# Appendix: Kinematic factor, recoil energy and mean energy loss in elastic binary collisions

## 1. Premises and conventions

A projectile of mass $m_1$ and kinetic energy $E_0=\tfrac12 m_1v_0^2$ moves along the unit vector $\mathbf e$ toward a target of mass $m_2$. The premises are:

1. Both bodies are point particles that obey nonrelativistic classical mechanics.
2. The collision is elastic. The bodies keep their masses and internal energies, interact through a central potential $U(r)$ that vanishes as their distance $r\to\infty$, and separate again.
3. The target is free and initially at rest in the laboratory, and no third body acts during the collision.

We write $M=m_1+m_2$, $\mu=m_1m_2/M$ and $\gamma=m_1/m_2$. Primes mark velocities after the collision, when the projectile has the laboratory energy $E_1$ and the target the recoil energy $T$. Three angles, each between $0$ and $\pi$, are measured from $\mathbf e$: the laboratory scattering angle $\theta_L$ of the projectile, the laboratory recoil angle $\phi$ of the target, and the angle $\theta$ of the final relative velocity, which is the centre-of-mass scattering angle.

## 2. Final velocities

Define the centre-of-mass velocity $\mathbf V=(m_1\mathbf v_1+m_2\mathbf v_2)/M$ and the relative velocity $\mathbf g=\mathbf v_1-\mathbf v_2$. Solving for the particle velocities gives

$$\mathbf v_1=\mathbf V+\frac{m_2}{M}\,\mathbf g,\qquad \mathbf v_2=\mathbf V-\frac{m_1}{M}\,\mathbf g. \tag{1}$$

When these are inserted in the kinetic energy, the terms in $\mathbf V\cdot\mathbf g$ cancel:

$$\tfrac12m_1v_1^2+\tfrac12m_2v_2^2=\tfrac12MV^2+\tfrac12\mu g^2. \tag{2}$$

By premise 3 the total momentum is conserved, so $\mathbf V$ keeps its initial value $(m_1v_0/M)\,\mathbf e$. By premise 2 the kinetic energy is the same before and after the collision. Equation (2) then requires $g'=v_0$. The collision therefore turns the relative velocity from $v_0\mathbf e$ to $v_0\mathbf n$, where $\mathbf n$ is a unit vector, and Eq. (1) becomes

$$\mathbf v_1'=\frac{v_0}{M}\,(m_1\mathbf e+m_2\mathbf n),\qquad \mathbf v_2'=\frac{m_1v_0}{M}\,(\mathbf e-\mathbf n). \tag{3}$$

Both vectors lie in the plane of $\mathbf e$ and $\mathbf n$. In that plane we choose axes such that $\mathbf e=(1,0)$ and $\mathbf n=(\cos\theta,\sin\theta)$.

## 3. Recoil energy

The half-angle identities $1-\cos\theta=2\sin^2(\theta/2)$ and $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ turn the target velocity into

$$\mathbf v_2'=\frac{2m_1v_0}{M}\,\sin\frac\theta2\,\left(\sin\frac\theta2,\;-\cos\frac\theta2\right). \tag{4}$$

The bracket is a unit vector, so the factor before it is the recoil speed. For $\theta>0$ the first component of the bracket is $\cos\phi$, whence

$$\cos\phi=\sin\frac\theta2,\qquad \phi=\frac{\pi-\theta}{2}. \tag{5}$$

The target thus recoils into the forward hemisphere. Its energy $T=\tfrac12m_2v_2'^2$ follows from Eqs. (4) and (5):

$$\boxed{T=T_{\max}\sin^2\frac\theta2=T_{\max}\cos^2\phi,\qquad T_{\max}=\frac{4m_1m_2}{(m_1+m_2)^2}\,E_0.} \tag{6}$$

The maximum is reached at $\theta=\pi$, where $\phi=0$. Since $4m_1m_2=M^2-(m_1-m_2)^2$, we have $T_{\max}\le E_0$, with equality for equal masses.

## 4. Kinematic factor

The kinematic factor is $K=E_1/E_0$. Let $x=v_1'/v_0\ge0$, so that $K=x^2$, and let $\mathbf l=(\cos\theta_L,\sin\theta_L)$ be the final direction of the projectile. The first of Eqs. (3) reads

$$Mx\,\mathbf l-m_1\mathbf e=m_2\mathbf n. \tag{7}$$

Squaring eliminates $\mathbf n$ and gives $M^2x^2-2Mm_1x\cos\theta_L+m_1^2=m_2^2$. Because $m_1^2-m_2^2=M(m_1-m_2)$, division by $M$ leaves

$$Mx^2-2m_1x\cos\theta_L+m_1-m_2=0, \tag{8}$$

with the roots

$$x_\pm=\frac{m_1\cos\theta_L\pm R}{M},\qquad R=\sqrt{m_2^2-m_1^2\sin^2\theta_L}. \tag{9}$$

Their product is $(m_1-m_2)/M$ and their sum is $2m_1\cos\theta_L/M$. A speed must be real and non-negative, which leads to three cases.

**Light projectile, $m_1<m_2$.** The quantity $R$ is real and positive at every angle, and the product of the roots is negative. Hence $x_+$ is the single admissible root, and for $0\le\theta_L\le\pi$

$$\boxed{K=\frac{E_1}{E_0}=\left[\frac{m_1\cos\theta_L+\sqrt{m_2^2-m_1^2\sin^2\theta_L}}{m_1+m_2}\right]^2.} \tag{10}$$

**Equal masses.** The roots are $0$ and $\cos\theta_L$. A projectile that still moves after the collision has $\theta_L<\pi/2$ and $K=\cos^2\theta_L$, in agreement with Eq. (10).

**Heavy projectile, $m_1>m_2$.** Real roots require $\sin\theta_L\le m_2/m_1$. They have the same sign, which is positive for $\theta_L<\pi/2$. The projectile is therefore confined to $\theta_L\le\arcsin(m_2/m_1)$. Inside this cone the conservation laws allow two energies: Eq. (10), and the same expression with a minus sign before the square root.

Backscattering, defined by $\theta_L>\pi/2$, thus requires $m_1<m_2$, and we take this case for the rest of the section. The components of Eq. (7) perpendicular and parallel to $\mathbf l$ are

$$m_2\sin(\theta-\theta_L)=m_1\sin\theta_L,\qquad m_2\cos(\theta-\theta_L)=Mx-m_1\cos\theta_L=R.$$

The cosine is positive, which selects the principal branch of the inverse sine:

$$\theta=\theta_L+\arcsin(\gamma\sin\theta_L). \tag{11}$$

Equations (5), (6) and (11) give the recoil direction and energy for a chosen $\theta_L$, and energy conservation links them to Eq. (10) through $T=(1-K)E_0$.

Differentiating Eq. (8) with respect to $m_2$ at fixed $m_1$ and $\theta_L$ gives $x^2-1+2R\,\partial x/\partial m_2=0$. With $K=x^2$ this becomes

$$\frac{\partial K}{\partial m_2}=\frac{\sqrt K\,(1-K)}{R}. \tag{12}$$

For $\theta_L>0$ the target takes up energy, so $0<K<1$ and the derivative is positive. At a fixed angle, the ratio $E_1/E_0$ therefore determines the target mass uniquely. None of Eqs. (3) to (12) depends on the form of $U(r)$.

## 5. Mean energy loss

The potential enters through the deflection $\theta(b)$ at impact parameter $b$. Impact parameters between $b$ and $b+db$ present the cross section $d\sigma=2\pi b\,db$. The momentum-transfer cross section is defined with the centre-of-mass angle,

$$Q_1=\int(1-\cos\theta)\,d\sigma=2\pi\int_0^\infty[1-\cos\theta(b)]\,b\,db, \tag{13}$$

and we suppose that this integral converges. By Eq. (3), the target receives the momentum $\mu v_0(1-\cos\theta)$ along $\mathbf e$, so the integral of that momentum over $d\sigma$ is $\mu v_0Q_1$.

Equation (6) can be written $T=\tfrac12T_{\max}(1-\cos\theta)$, which contains the same angular factor. As $T_{\max}$ is independent of $b$, the stopping cross section $S$ is

$$\boxed{S\equiv\int T\,d\sigma=\tfrac12\,T_{\max}\,Q_1.} \tag{14}$$

Here $Q_1$ is evaluated at the energy of relative motion, $E_c=\tfrac12\mu v_0^2=m_2E_0/M$.

To pass to a film we add a fourth premise: atoms of species $j$ are placed at random with uniform number density $N_j$, and the projectile meets them in separate binary collisions. In a path element $dz$ the mean number of collisions within $d\sigma_j$ is then $N_j\,dz\,d\sigma_j$, and each removes the energy $T$. Summing over impact parameters and species gives the mean rate of energy loss to recoils,

$$-\left\langle\frac{dE}{dz}\right\rangle=\sum_jN_jS_j=\frac12\sum_jN_j\,T_{\max,j}\,Q_{1,j}. \tag{15}$$

## 6. A screened Coulomb model

For nuclear charges $Z_1e$ and $Z_2e$, with $e$ the elementary charge, we assume a repulsion of finite range $a$:

$$U(r)=\begin{cases}\kappa\,(1/r-1/a),&r<a,\\0,&r\ge a,\end{cases}\qquad \kappa=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}. \tag{16}$$

Trajectories with $b\ge a$ are undeflected. For $b<a$ define

$$d=\frac{\kappa}{E_c},\qquad \eta=\frac{d}{2a},\qquad B=1+2\eta,\qquad s=\frac ba,\qquad u=\frac ar.$$

Conservation of the angular momentum $\mu v_0b$ gives the angular velocity $\dot\psi=v_0b/r^2$ of the relative position vector. Conservation of $E_c$ gives $\dot r^2=v_0^2(1-b^2/r^2-U/E_c)$, where $U/E_c=2\eta(u-1)$ for $u>1$. Dividing $\dot\psi$ by $|\dot r|$ and integrating from infinity to the turning point $u_0$, the zero of the radial velocity, yields the swept angle

$$\psi_0=\int_0^1\frac{s\,du}{\sqrt{1-s^2u^2}}+\int_1^{u_0}\frac{s\,du}{\sqrt{B-2\eta u-s^2u^2}}. \tag{17}$$

The first integral is $\arcsin s$. In the second, put $D^2=\eta^2+Bs^2$ and $w=(s^2u+\eta)/D$. The integrand becomes $dw/\sqrt{1-w^2}$, and the turning point lies at $w=1$. The orbit is symmetric about that point, so $\theta=\pi-2\psi_0$, or

$$\frac\theta2=\arccos s-\arccos\frac{s^2+\eta}{D}.$$

Since $D^2-(s^2+\eta)^2=s^2(1-s^2)$, the subtraction formula for the sine gives $\sin(\theta/2)=\eta\sqrt{1-s^2}/D$. With $y=s^2$,

$$\sin^2\frac\theta2=\frac{\eta^2(1-y)}{\eta^2+By},\qquad d\sigma=\pi a^2\,dy. \tag{18}$$

Polynomial division and the identity $B+\eta^2=(1+\eta)^2$ give the integral

$$G(y)=\int_0^y\frac{1-y'}{\eta^2+By'}\,dy'=\frac1B\left[\frac{(1+\eta)^2}{B}\ln\left(1+\frac{By}{\eta^2}\right)-y\right]. \tag{19}$$

Equation (13) then equals $2\pi a^2\eta^2G(1)$, that is,

$$Q_1=\frac{\pi d^2}{2B}\left[\frac{2(1+\eta)^2}{B}\ln\left(1+\frac1\eta\right)-1\right]. \tag{20}$$

By Eq. (3), backscattering occurs when $\cos\theta<-\gamma$, or $\sin^2(\theta/2)>(1+\gamma)/2$. Because $\sin^2(\theta/2)$ in Eq. (18) decreases with $y$, for $\gamma<1$ these collisions fill the range $y<y_b$ and contribute the fraction $f_b$ of $S$, where

$$y_b=\frac{\eta^2(1-\gamma)}{2\eta^2+B(1+\gamma)},\qquad f_b=\frac{G(y_b)}{G(1)}. \tag{21}$$

## 7. Numerical illustration: Li on Ga and In

Li ions with $Z_1$ = 3 and $m_1$ = 7.016 amu strike a model III–V film containing one isotope each of Ga and In, with the masses given in the table. The energy just before the collision is $E_0$ = 2 MeV, and the laboratory scattering angle is 170°. For both elements we assume a range $a$ = 0.01 nm and a number density of 10²² cm⁻³.

| Quantity | Equation | Ga | In |
|---|---|---|---|
| $Z_2$ | given | 31 | 49 |
| $m_2$ (amu) | given | 68.93 | 114.9 |
| $K$ | (10) | 0.6667 | 0.7845 |
| $E_1$ (keV) | (10) | 1333 | 1569 |
| $\theta$ (degrees) | (11) | 171.01 | 170.61 |
| $\phi$ (degrees) | (5) | 4.49 | 4.70 |
| $T_{\max}$ (keV) | (6) | 671 | 434 |
| $T$ (keV) | (6) | 667 | 431 |
| $E_0\,\partial K/\partial m_2$ (keV/amu) | (12) | 7.90 | 3.32 |
| $\eta$ | definition | 0.00369 | 0.00562 |
| $Q_1$ (nm²) | (20) | 8.67 × 10⁻⁸ | 1.84 × 10⁻⁷ |
| $S$ (eV nm²) | (14) | 0.0291 | 0.0398 |
| $f_b$ (%) | (21) | 5.8 | 6.8 |

The rows from $K$ to $E_0\,\partial K/\partial m_2$ follow from the masses, the energy and the angle. Just after the collision, ions scattered from In have 236 keV more energy than ions scattered from Ga, and for each target $E_1+T=E_0$.

The kinematic factor $K$ of Eq. (10) is plotted against the target mass for Li ions with $m_1$ = 7.016 amu, at $\theta_L$ = 170° and, for comparison, at 90° and 45°. Each curve rises monotonically, so $K$ fixes $m_2$ uniquely, but flattens toward heavy targets, where neighbouring masses give more nearly the same energy. Of the three angles, the largest separates Ga and In best, with $K$ = 0.6667 and 0.7845.

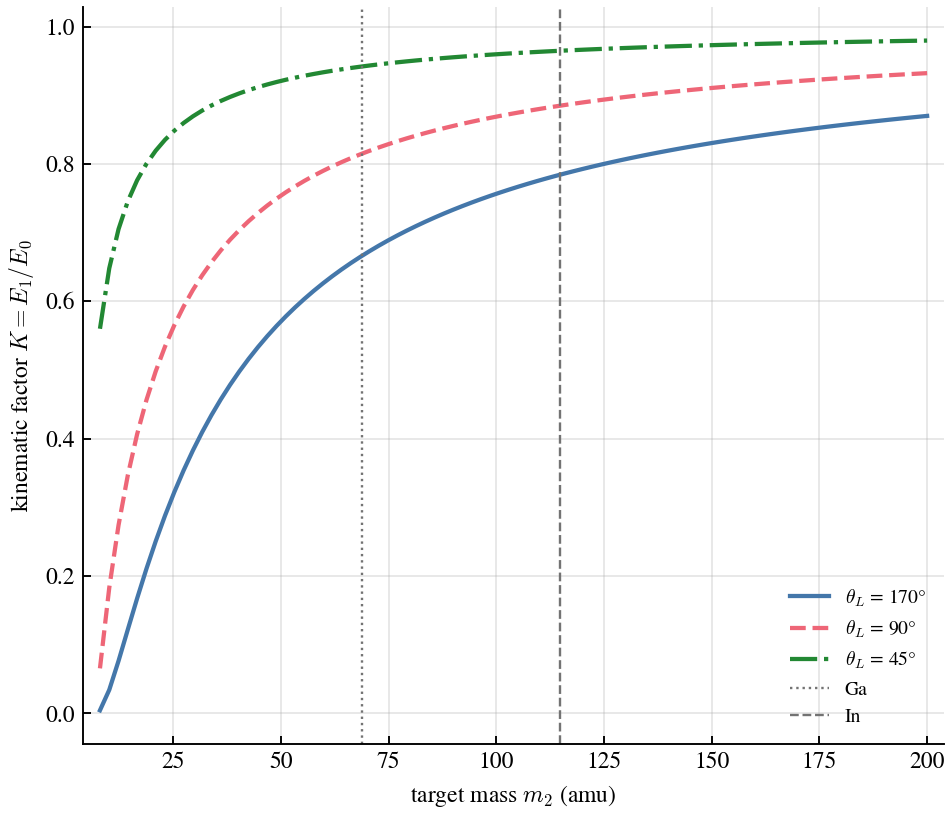

The last four rows depend on the assumed potential and are results of the model. Indium has the smaller $T_{\max}$, but its larger $Q_1$ outweighs this and gives it the larger stopping cross section. For both elements, backscattering collisions supply less than a tenth of $S$, and the rest comes from collisions that leave the ion moving forward. With the assumed densities, the Ga and In terms of Eq. (15) are 0.291 and 0.398 eV/nm, so the group-III atoms of the model film take up recoil energy at a mean rate of 0.689 eV per nanometre of ion path.